\section{Premises and conventions}

A cavity mode that is uniform over a gas of free electrons couples to the total momentum of the gas. That momentum is conserved, so the problem reduces to a displaced harmonic oscillator and can be solved in closed form at any coupling strength. We derive the spectrum, the ground state and the conductivity. SI units are used; the electron charge is $-e$ with $e>0$.

\begin{enumerate}
\item[P1.] \emph{Electrons.} $N$ electrons move in a sheet of zero thickness and area $S$, with periodic boundary conditions in $x$ and $y$. The sheet density is $n_s=N/S$. The band is parabolic and isotropic with mass $m$, and each wave vector carries $g$ internal states (spin and valley). A uniform background neutralises the charge. The model contains no Coulomb interaction between electrons, no disorder, no phonons and no Zeeman coupling.
\item[P2.] \emph{Cavity.} Perfect mirrors stand at $z=0$ and $z=L$. The space between them holds a lossless, nonmagnetic medium of frequency-independent relative permittivity $\varepsilon_r$. The sheet lies at $z=L/2$.
\item[P3.] \emph{One mode.} Of the field we keep the lowest standing wave with zero in-plane wave vector and one linear polarisation $\boldsymbol\epsilon$ in the plane. The $x$ axis is chosen along $\boldsymbol\epsilon$.
\item[P4.] \emph{Coupling.} The electrons are nonrelativistic and minimally coupled in the Coulomb gauge. The term quadratic in the vector potential is retained.
\item[P5.] \emph{Large system.} Where the ground state is determined, $N$ and $S$ tend to infinity at fixed $n_s$ and $L$.
\end{enumerate}

The spectrum and the conductivity follow from P1--P4 for any $N$. The identification of the ground state uses P5 as well.

\section{The Hamiltonian}

By P2 and P3 the vector potential has one degree of freedom, the amplitude $A(t)$:
\begin{equation}
\mathbf A(\mathbf r,t)=\boldsymbol\epsilon\,A(t)\sin\frac{\pi z}{L}.
\label{eq:mode}
\end{equation}
This field is divergence-free, vanishes on both mirrors, and equals $\boldsymbol\epsilon A$ at every point of the sheet. The electric and magnetic fields are
\begin{equation}
\mathbf E=-\hat{\mathbf x}\,\dot A\sin\frac{\pi z}{L},\qquad
\mathbf B=\hat{\mathbf y}\,\frac{\pi}{L}A\cos\frac{\pi z}{L}.
\end{equation}
Both $\sin^2(\pi z/L)$ and $\cos^2(\pi z/L)$ integrate to $L/2$ between the mirrors. The field Lagrangian is therefore
\begin{equation}
\mathcal L_{\rm f}=\int d^3r\left(\frac{\varepsilon_0\varepsilon_r\mathbf E^2}{2}-\frac{\mathbf B^2}{2\mu_0}\right)
=\frac M2\left(\dot A^2-\omega^2A^2\right),
\label{eq:Lf}
\end{equation}
with
\begin{equation}
M=\frac{\varepsilon_0\varepsilon_rSL}{2},\qquad
\omega=\frac{\pi c}{\sqrt{\varepsilon_r}\,L}.
\label{eq:Momega}
\end{equation}
The empty cavity is an oscillator of coordinate $A$, inertia $M$ and frequency $\omega$. Its potential energy $M\omega^2A^2/2$ is the magnetic energy of the mode.

A charge $-e$ with velocity $\dot{\mathbf r}$ adds $-e\,\dot{\mathbf r}\cdot\mathbf A$ to the Lagrangian, so that
\begin{equation}
\mathcal L=\sum_{j=1}^N\left(\frac m2\dot{\mathbf r}_j^2-eA\,\dot x_j\right)+\mathcal L_{\rm f}.
\end{equation}
The canonical momenta are $\mathbf p_j=m\dot{\mathbf r}_j-eA\boldsymbol\epsilon$ and $\Pi=M\dot A$. The Legendre transform gives
\begin{equation}
H=\sum_{j=1}^N\frac{(\mathbf p_j+eA\boldsymbol\epsilon)^2}{2m}+\frac{\Pi^2}{2M}+\frac{M\omega^2A^2}{2}.
\label{eq:H}
\end{equation}
We quantise with $\mathbf p_j=-i\hbar\nabla_j$ and $[A,\Pi]=i\hbar$. Electron operators commute with $A$ and $\Pi$, so the square in \eqref{eq:H} can be expanded without an ordering ambiguity. With the total momentum $\mathbf P=\sum_j\mathbf p_j$,
\begin{equation}
H=\sum_j\frac{\mathbf p_j^2}{2m}+\frac em AP_x+\frac{Ne^2}{2m}A^2+\frac{\Pi^2}{2M}+\frac{M\omega^2A^2}{2}.
\label{eq:Hexp}
\end{equation}
The second term is called paramagnetic and the third diamagnetic.

\section{Diagonalisation}

\paragraph{Step 1: absorb the diamagnetic term.}
It contains no electron operator and has the form of the oscillator potential. Define the plasma frequency $\omega_p$ of the mode and the dressed frequency $\Omega$ by
\begin{equation}
\omega_p^2=\frac{Ne^2}{mM}=\frac{2n_se^2}{\varepsilon_0\varepsilon_rmL},\qquad
\Omega^2=\omega^2+\omega_p^2 .
\label{eq:Omega}
\end{equation}
The factor 2 comes from the mode volume $SL/2$ of a sheet at the antinode. Both frequencies depend on $N$ and $S$ through $n_s$ alone. The Hamiltonian becomes
\begin{equation}
H=\sum_j\frac{\mathbf p_j^2}{2m}+\frac em AP_x+\frac{\Pi^2}{2M}+\frac{M\Omega^2A^2}{2}.
\label{eq:H1}
\end{equation}

\paragraph{Step 2: use momentum conservation.}
No electron position occurs in \eqref{eq:H1}, so $[H,\mathbf p_j]=0$ for each $j$. Let $\Phi_{\{k\}}$ be the Slater determinant of $N$ distinct one-electron states, each a plane wave $e^{i\mathbf k_j\cdot\mathbf r}/\sqrt S$ times an internal state. The $\mathbf k_j$ lie on the grid set by the boundary conditions, and each may occur at most $g$ times. Every term of the determinant contains the same wave vectors in some order. The determinant is thus an eigenstate of the symmetric operators $\sum_j\mathbf p_j^2$ and $\mathbf P$:
\begin{equation}
\sum_j\frac{\mathbf p_j^2}{2m}\,\Phi_{\{k\}}=T\,\Phi_{\{k\}},\qquad
\mathbf P\,\Phi_{\{k\}}=\hbar\mathbf K\,\Phi_{\{k\}},
\end{equation}
where
\begin{equation}
T=\sum_j\frac{\hbar^2\mathbf k_j^2}{2m},\qquad \mathbf K=\sum_j\mathbf k_j .
\end{equation}
Insert the product $\Psi=\Phi_{\{k\}}\,\chi(A)$ into $H\Psi=E\Psi$. The determinant factors out and leaves an equation in one variable,
\begin{equation}
\left[-\frac{\hbar^2}{2M}\frac{d^2}{dA^2}+\frac{M\Omega^2A^2}{2}+\frac{e\hbar K_x}{m}A\right]\chi=(E-T)\,\chi .
\label{eq:chi}
\end{equation}

\paragraph{Step 3: complete the square.}
The potential in \eqref{eq:chi} is a shifted parabola:
\begin{equation}
\frac{M\Omega^2A^2}{2}+\frac{e\hbar K_x}{m}A
=\frac{M\Omega^2}{2}(A-A_K)^2-\frac{e^2\hbar^2K_x^2}{2m^2M\Omega^2},
\label{eq:square}
\end{equation}
with its minimum at $A_K=-e\hbar K_x/(mM\Omega^2)$. Introduce the coupling parameter
\begin{equation}
\gamma=\frac{\omega_p^2}{\Omega^2}=\frac{\omega_p^2}{\omega^2+\omega_p^2}.
\label{eq:gamma}
\end{equation}
Since $\omega>0$, we have $0\le\gamma<1$ at every density. By \eqref{eq:Omega}, $e^2/(mM\Omega^2)=\gamma/N$. The displacement and the constant in \eqref{eq:square} then read
\begin{equation}
eA_K=-\gamma\,\frac{\hbar K_x}{N},\qquad
\frac{e^2\hbar^2K_x^2}{2m^2M\Omega^2}=\gamma\,\frac{\hbar^2K_x^2}{2mN}.
\label{eq:AK}
\end{equation}

\paragraph{Step 4: solve the oscillator.}
In the variable $A-A_K$, equation \eqref{eq:chi} describes a harmonic oscillator of frequency $\Omega$. Its levels are $\hbar\Omega(n+\tfrac12)$ with $n=0,1,2,\dots$, and its normalised eigenfunctions are
\begin{equation}
\chi_n(A-A_K)=\left(\frac{M\Omega}{\pi\hbar}\right)^{1/4}\frac{H_n(\xi)\,e^{-\xi^2/2}}{\sqrt{2^n\,n!}},\qquad
\xi=\sqrt{\frac{M\Omega}{\hbar}}\,(A-A_K),
\end{equation}
where $H_n$ is the Hermite polynomial. Restoring $K_x=\boldsymbol\epsilon\cdot\mathbf K$, we obtain the eigenstates and eigenvalues of \eqref{eq:H}:
\begin{equation}
\Psi_{\{k\},n}=\Phi_{\{k\}}\,\chi_n(A-A_K),
\label{eq:states}
\end{equation}
\begin{equation}
\boxed{\;E_{\{k\},n}=\sum_{j=1}^N\frac{\hbar^2\mathbf k_j^2}{2m}
-\gamma\,\frac{\hbar^2(\boldsymbol\epsilon\cdot\mathbf K)^2}{2mN}
+\hbar\Omega\left(n+\frac12\right)\;}
\label{eq:E}
\end{equation}

\paragraph{Step 5: check completeness.}
The determinants form an orthonormal basis of the antisymmetric $N$-electron space. For each determinant, the functions $\chi_n(A-A_K)$ form an orthonormal basis of the mode space. The products \eqref{eq:states} are therefore an orthonormal basis of the whole space, and \eqref{eq:E} is the complete spectrum. No expansion in $\gamma$ has been made.

\section{The mediated interaction}

The displacement of Step 3 can be written as an operator. The unitary transformation
\begin{equation}
U=\exp\left(\frac{i\gamma P_x\Pi}{\hbar eN}\right)
\end{equation}
commutes with $\Pi$ and with each $\mathbf p_j$, and $[A,\Pi]=i\hbar$ gives $U^\dagger AU=A-\gamma P_x/(eN)$. Substitution in \eqref{eq:H1} removes the term linear in $A$:
\begin{equation}
U^\dagger HU=\sum_j\frac{\mathbf p_j^2}{2m}+V+\frac{\Pi^2}{2M}+\frac{M\Omega^2A^2}{2},\qquad
V=-\frac{\gamma P_x^2}{2mN}.
\end{equation}
The mode has decoupled, and the electrons have acquired an interaction $V$. Let $I_j=-ep_{jx}/m$ be the paramagnetic current of electron $j$ along the polarisation (charge times canonical momentum over mass). Using $\gamma/N=e^2/(mM\Omega^2)$ once more,
\begin{equation}
V=-\frac{1}{2M\Omega^2}\sum_jI_j^2-\frac{1}{M\Omega^2}\sum_{i<j}I_iI_j .
\label{eq:V}
\end{equation}
The first sum is a self-energy. The second is a current--current interaction. It is attractive in the sense that a pair with parallel currents, $I_iI_j>0$, has its energy lowered; an antiparallel pair has it raised. The total $V$ is minus a square and is never positive. It does not depend on the distance between the electrons, because the mode is uniform over the sheet.

The factor $1/N$ in $V$ separates two kinds of excitation. Start from a configuration with $\mathbf K=0$ and keep $n$ fixed. Moving one electron from $\mathbf k$ to an empty state $\mathbf k'$ costs
\begin{equation}
\Delta E=\frac{\hbar^2(\mathbf k'^2-\mathbf k^2)}{2m}-\gamma\,\frac{\hbar^2(k'_x-k_x)^2}{2mN}.
\end{equation}
The correction vanishes as $N\to\infty$ at fixed $\mathbf k$ and $\mathbf k'$, so single-particle excitations keep the mass $m$. Moving all electrons by the same grid vector $\boldsymbol\kappa$ gives $\mathbf K=N\boldsymbol\kappa$ and costs
\begin{equation}
\Delta E=N\,\frac{\hbar^2}{2m}\left[(1-\gamma)\kappa_x^2+\kappa_y^2\right].
\label{eq:boost}
\end{equation}
Here the correction is proportional to $N$. The gas as a whole moves along the polarisation with the mass $m/(1-\gamma)$ per electron, and across it with the mass $m$.

\section{The ground state}

The last term of \eqref{eq:E} is smallest at $n=0$ for every electron configuration. The first two terms compete: $V$ favours a large $|K_x|$, and the kinetic energy opposes it. Equation \eqref{eq:boost} covers rigid shifts; we now compare all occupations.

Under P5 a configuration is described by an occupation $f(\mathbf k)$, averaged over the internal states, with $0\le f\le1$ by the Pauli principle. Write $\int_k$ for $g\int d^2k/(2\pi)^2$. The density and the mean wave vector $\boldsymbol\kappa=\mathbf K/N$ are given by
\begin{equation}
n_s=\int_kf,\qquad n_s\boldsymbol\kappa=\int_k\mathbf k\,f .
\end{equation}
The first two terms of \eqref{eq:E}, divided by $S$, become
\begin{equation}
\mathcal E[f]=\frac{\hbar^2}{2m}\left(\int_k\mathbf k^2f-\gamma\,n_s\kappa_x^2\right).
\label{eq:Ef}
\end{equation}

\paragraph{Step 1: separate the centre of mass.}
Put $\mathbf k=(\mathbf k-\boldsymbol\kappa)+\boldsymbol\kappa$. The cross term integrates to zero by the definition of $\boldsymbol\kappa$, so
\begin{equation}
\int_k\mathbf k^2f=\int_k|\mathbf k-\boldsymbol\kappa|^2f+n_s\boldsymbol\kappa^2 .
\label{eq:cm}
\end{equation}

\paragraph{Step 2: introduce a reference disc.}
Let $f_\kappa$ equal 1 for $|\mathbf k-\boldsymbol\kappa|<k_F$ and 0 outside, with $k_F$ chosen to give the density $n_s$. Integration in polar coordinates about $\boldsymbol\kappa$ yields
\begin{equation}
n_s=\frac{gk_F^2}{4\pi},\qquad
\frac{\hbar^2}{2m}\int_k|\mathbf k-\boldsymbol\kappa|^2f_\kappa=\frac{n_sE_F}{2},\qquad
E_F=\frac{\hbar^2k_F^2}{2m}.
\label{eq:disc}
\end{equation}
These values do not depend on $\boldsymbol\kappa$. This step uses P5: in the continuum the disc can be centred at any point.

\paragraph{Step 3: bound the internal energy.}
Define
\begin{equation}
\Delta[f]=\frac{\hbar^2}{2m}\int_k\left(|\mathbf k-\boldsymbol\kappa|^2-k_F^2\right)(f-f_\kappa).
\end{equation}
Inside the disc the first factor is negative and $f-f_\kappa=f-1\le0$. Outside it the first factor is positive and $f-f_\kappa=f\ge0$. Hence $\Delta[f]\ge0$, and $\Delta[f]=0$ requires $f=f_\kappa$ up to a set of zero area. The term with $k_F^2$ drops out of the integral because $f$ and $f_\kappa$ have the same density. With \eqref{eq:disc},
\begin{equation}
\frac{\hbar^2}{2m}\int_k|\mathbf k-\boldsymbol\kappa|^2f=\frac{n_sE_F}{2}+\Delta[f].
\label{eq:internal}
\end{equation}

\paragraph{Step 4: collect the terms.}
Insert \eqref{eq:cm} and \eqref{eq:internal} into \eqref{eq:Ef}:
\begin{equation}
\mathcal E[f]=\frac{n_sE_F}{2}+\Delta[f]+\frac{n_s\hbar^2}{2m}\left[(1-\gamma)\kappa_x^2+\kappa_y^2\right].
\label{eq:bound}
\end{equation}
Since $\gamma<1$, each term after the first is non-negative. They vanish together when $\boldsymbol\kappa=0$ and $f=f_0$, and in no other case. The ground state is therefore the Fermi sphere of two dimensions, the disc of radius $k_F$ centred at the origin, with $\mathbf K=0$ and $n=0$. Its electronic energy per area is $n_sE_F/2$, as without the cavity. The mode contributes $\hbar\Omega/2$ to the total energy in place of $\hbar\omega/2$.

\paragraph{Role of the diamagnetic term.}
Delete the third term of \eqref{eq:Hexp} and repeat the derivation. Then $\Omega$ is replaced by $\omega$, and $\gamma$ by
\begin{equation}
r=\frac{\omega_p^2}{\omega^2}=\frac{2\mu_0n_se^2L}{\pi^2m},
\label{eq:r}
\end{equation}
where \eqref{eq:Momega}, \eqref{eq:Omega} and $\varepsilon_0\mu_0c^2=1$ were used. This ratio exceeds 1 at densities above
\begin{equation}
n_*=\frac{\pi^2m}{2\mu_0e^2L}.
\label{eq:nstar}
\end{equation}
The coefficient of $\kappa_x^2$ in \eqref{eq:bound} is then negative, and the energy of a displaced disc falls without bound. The truncated Hamiltonian has no ground state for $n_s>n_*$. The diamagnetic term turns $r$ into $\gamma=r/(1+r)$ and so secures the ground state at every density.

\paragraph{Photons in the ground state.}
The photon number $\hat n_0$ of the empty cavity is defined by $\Pi^2/2M+M\omega^2A^2/2=\hbar\omega(\hat n_0+\tfrac12)$. In the ground state $A_K=0$, and the Gaussian $\chi_0$ has
\begin{equation}
\langle A^2\rangle=\frac{\hbar}{2M\Omega},\qquad \langle\Pi^2\rangle=\frac{\hbar M\Omega}{2}.
\end{equation}
The variance of $A$ is that of the empty cavity multiplied by $\omega/\Omega$, and the variance of $\Pi$ is multiplied by $\Omega/\omega$: the mode is in a squeezed vacuum. It follows that
\begin{equation}
\langle\hat n_0\rangle=\frac14\left(\frac\Omega\omega+\frac\omega\Omega\right)-\frac12=\frac{(\Omega-\omega)^2}{4\omega\Omega}.
\label{eq:nph}
\end{equation}

\section{Conductivity and Drude weight}

Apply a prescribed uniform field $E_{\rm ext}(t)=-\dot A_{\rm ext}(t)$ along $\boldsymbol\epsilon$ in the plane of the sheet. It enters \eqref{eq:H} through $A\to A+A_{\rm ext}$ in the kinetic term. The velocity of electron $j$ along $x$ is $[p_{jx}+e(A+A_{\rm ext})]/m$, so the sheet current density is
\begin{equation}
J=-\frac{eP_x}{mS}-D_0\,(A+A_{\rm ext}),\qquad D_0=\frac{n_se^2}{m}.
\label{eq:J}
\end{equation}
We define the sheet conductivity as the response to the applied field, $\delta J(\nu)=\sigma(\nu)E_{\rm ext}(\nu)$, with time dependence $e^{-i\nu t}$. The Drude weight $D$ is defined by the term $\pi D\,\delta(\nu)$ in $\mathrm{Re}\,\sigma$.

\paragraph{Step 1: equations of motion.}
The Heisenberg equations are $\dot P_x=0$, $\dot A=\Pi/M$ and $\dot\Pi=-M\omega^2A+SJ$. The last two combine to
\begin{equation}
M\left(\ddot A+\omega^2A\right)=SJ .
\label{eq:maxwell}
\end{equation}
Equations \eqref{eq:J} and \eqref{eq:maxwell} are linear and closed, so they hold for expectation values at any strength of the applied field. Let the system start in an eigenstate \eqref{eq:states}, and let $\delta A$ and $\delta J$ be the changes of the expectation values. Since $P_x$ is conserved and $SD_0/M=\omega_p^2$,
\begin{equation}
\delta J=-D_0(\delta A+A_{\rm ext}),\qquad
\delta\ddot A+\Omega^2\delta A=-\omega_p^2A_{\rm ext}.
\label{eq:lin}
\end{equation}
The initial state does not appear in these equations. The response is the same for each eigenstate and for any statistical mixture of them.

\paragraph{Step 2: response to a pulse.}
Take $E_{\rm ext}=\phi\,\delta(t)$, so that $A_{\rm ext}=0$ for $t<0$ and $A_{\rm ext}=-\phi$ for $t>0$. The source in \eqref{eq:lin} is bounded, so $\delta A$ and $\delta\dot A$ are continuous and vanish at $t=0$. For $t>0$ the solution is
\begin{equation}
\delta A=\gamma\phi\,(1-\cos\Omega t),\qquad
\delta J=D_0\phi\,\left(1-\gamma+\gamma\cos\Omega t\right).
\label{eq:pulse}
\end{equation}
The current starts at the free-electron value $D_0\phi$. It then oscillates at the frequency $\Omega$ about the mean $(1-\gamma)D_0\phi$.

\paragraph{Step 3: transform to frequency.}
The pulse has the constant spectrum $\phi$. For $\mathrm{Im}\,\nu>0$, therefore,
\begin{align}
\sigma(\nu)&=D_0\int_0^\infty dt\,e^{i\nu t}\left(1-\gamma+\gamma\cos\Omega t\right)\nonumber\\
&=iD_0\left[\frac{1-\gamma}{\nu}+\frac\gamma2\left(\frac1{\nu-\Omega}+\frac1{\nu+\Omega}\right)\right]
=\frac{iD_0}{\nu}\,\frac{\omega^2-\nu^2}{\Omega^2-\nu^2}.
\label{eq:sigma}
\end{align}
Let $\nu$ approach the real axis and use $\mathrm{Re}\,[i/(\nu+i0)]=\pi\delta(\nu)$:
\begin{equation}
\mathrm{Re}\,\sigma(\nu)=\pi D_0\left\{(1-\gamma)\,\delta(\nu)+\frac\gamma2\left[\delta(\nu-\Omega)+\delta(\nu+\Omega)\right]\right\}.
\label{eq:resigma}
\end{equation}
The Drude weight along the polarisation is
\begin{equation}
\boxed{\;D=(1-\gamma)\,\frac{n_se^2}{m}\;}
\label{eq:D}
\end{equation}
The integral of \eqref{eq:resigma} over all $\nu$ is $\pi D_0$ for any $\gamma$. The weight removed from zero frequency thus reappears in the absorption line at $\Omega$. The current along $y$ does not contain $A$, so the Drude weight across the polarisation remains $D_0$.

\paragraph{Step 4: compare with the spectrum.}
A constant $A_{\rm ext}$ replaces $\hbar k_{jx}$ by $\hbar k_{jx}+eA_{\rm ext}$ in \eqref{eq:E}. At fixed occupations and fixed $n$,
\begin{equation}
E(A_{\rm ext})=E(0)+(1-\gamma)\left(\frac{e\hbar K_x}{m}A_{\rm ext}+\frac{Ne^2}{2m}A_{\rm ext}^2\right).
\end{equation}
The curvature $S^{-1}\,\partial^2E/\partial A_{\rm ext}^2$ equals $(1-\gamma)D_0$. The spectrum and the dynamics give the same $D$, which is the free-electron weight with the collective mass $m/(1-\gamma)$ of \eqref{eq:boost}.

\paragraph{Origin of the reduction.}
The time derivative of \eqref{eq:J} is
\begin{equation}
\dot J=D_0\,(E_{\rm ext}-\dot A).
\end{equation}
The electrons respond with the unreduced weight $D_0$ to the total electric field, which includes the field $-\dot A$ of the mode. The factor $1-\gamma$ belongs to the response to the applied field and arises from the field that the current itself induces.

In an eigenstate with $A_{\rm ext}=0$, equations \eqref{eq:AK}, \eqref{eq:J} and \eqref{eq:maxwell} give the mean values
\begin{equation}
J=-(1-\gamma)\,\frac{e\hbar K_x}{mS},\qquad A_K=\frac{SJ}{M\omega^2}.
\label{eq:Jstat}
\end{equation}
For a disc displaced along $x$, the energy \eqref{eq:boost} can then be written
\begin{equation}
\Delta E=\frac{SJ^2}{2D}=\frac{SJ^2}{2D_0}+\frac{M\omega^2A_K^2}{2}.
\label{eq:split}
\end{equation}
The first term is the kinetic energy of the drift, and the second is the magnetic energy of the displaced mode. So the mode lowers the energy at fixed canonical momentum, as in \eqref{eq:V}, and raises it at fixed current. Inserting \eqref{eq:Jstat} and \eqref{eq:Momega} into \eqref{eq:split} gives
\begin{equation}
\frac1D=\frac1{D_0}+\frac{2\mu_0L}{\pi^2}.
\label{eq:induct}
\end{equation}
The kinetic inductance $1/D_0$ of the sheet and the magnetic inductance $2\mu_0L/\pi^2$ of the mode add in series. In agreement with \eqref{eq:r}, $\varepsilon_r$ drops out of $\gamma$ and $D$; it sets the frequencies $\omega$, $\omega_p$ and $\Omega$.

\section{Illustration: a silicon inversion layer}

We model a Si inversion layer by the sheet of P1, with density $n_s=2 \times 10^{12}\ \mathrm{cm^{-2}}$, an assumed in-plane mass $m=0.2\,m_e$ and an assumed degeneracy $g=4$ (two spin states, two valleys). The sheet lies midway between mirrors a distance $L=0.1\ \mathrm{mm}$ apart. For the filling we take the compiled static dielectric constant of Si, $\varepsilon_r=11.7$ (Ioffe Institute), treated as independent of frequency and temperature. The gate and oxide that confine the electrons are left out of the electromagnetic model. The results below are those of this model.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Equation & Value\\
\hline
Empty-cavity quantum $\hbar\omega$ & \eqref{eq:Momega} & $1.812$ meV\\
Plasma quantum $\hbar\omega_p$ & \eqref{eq:Omega} & $0.485$ meV\\
Dressed quantum $\hbar\Omega$ & \eqref{eq:Omega} & $1.876$ meV\\
Coupling parameter $\gamma$ & \eqref{eq:gamma} & $0.0670$\\
Fermi wave number $k_F$ & \eqref{eq:disc} & $0.251\ \mathrm{nm^{-1}}$\\
Fermi energy $E_F$ & \eqref{eq:disc} & $12.0$ meV\\
Ground-state photon number $\langle\hat n_0\rangle$ & \eqref{eq:nph} & $3.0 \times 10^{-4}$\\
Kinetic inductance $1/D_0$ & \eqref{eq:J} & $0.355$ nH\\
Mode inductance $2\mu_0L/\pi^2$ & \eqref{eq:induct} & $0.0255$ nH\\
\hline
\end{tabular}
\end{center}

The ground state is the Fermi disc at $\mathbf K=0$. Displacing it by $\kappa_x=k_F/10$ costs $0.120$ meV per electron without the mode and, by \eqref{eq:boost}, $0.112$ meV with it. The displaced state carries a sheet current of magnitude $43.4$ A/m by \eqref{eq:Jstat}. Without the diamagnetic term the model would lose its ground state above $n_*=2.79 \times 10^{13}\ \mathrm{cm^{-2}}$; with that term, the same density gives $\gamma=1/2$ and a stable Fermi disc.

The stability of the Fermi disc rests on the sign of the coefficient of $\kappa_x^2$ in \eqref{eq:bound}, which the figure shows against density, relative to its free-electron value, for $m=0.2\,m_e$ and $L=0.1$ mm. Without the diamagnetic term it is $1-r$, which follows the full result at low density but changes sign at $n_*$. With that term it is $1-\gamma$, equal to $D/D_0$ by \eqref{eq:D}, which falls to $1/2$ at $n_*$ and stays positive at every density.

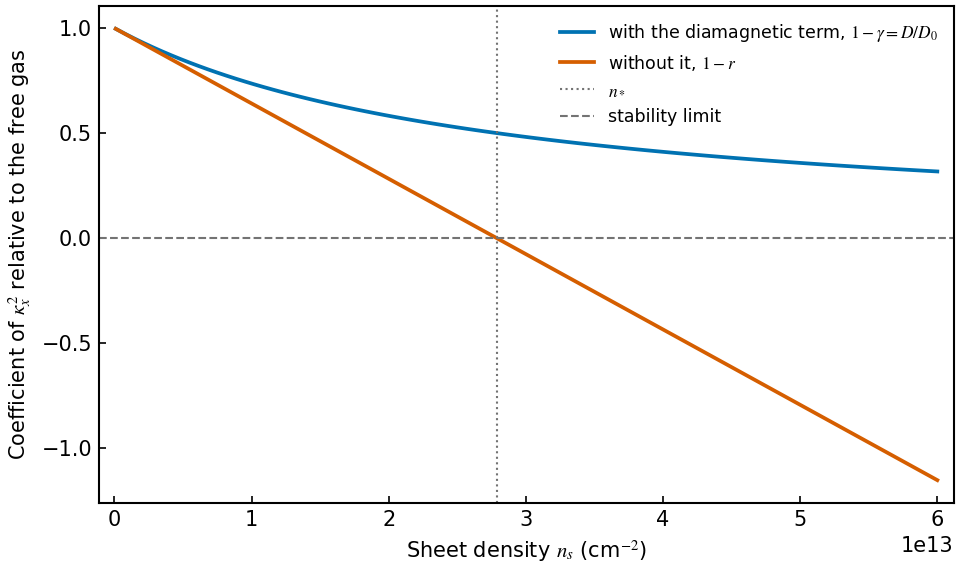

At the given density the electrons move the resonance from $\omega/2\pi=0.438$ THz to $\Omega/2\pi=0.454$ THz. The Drude weight along the polarisation falls to $D=0.933\,D_0$, and the remaining $6.7$ percent of the spectral weight lies in the line at $\Omega$.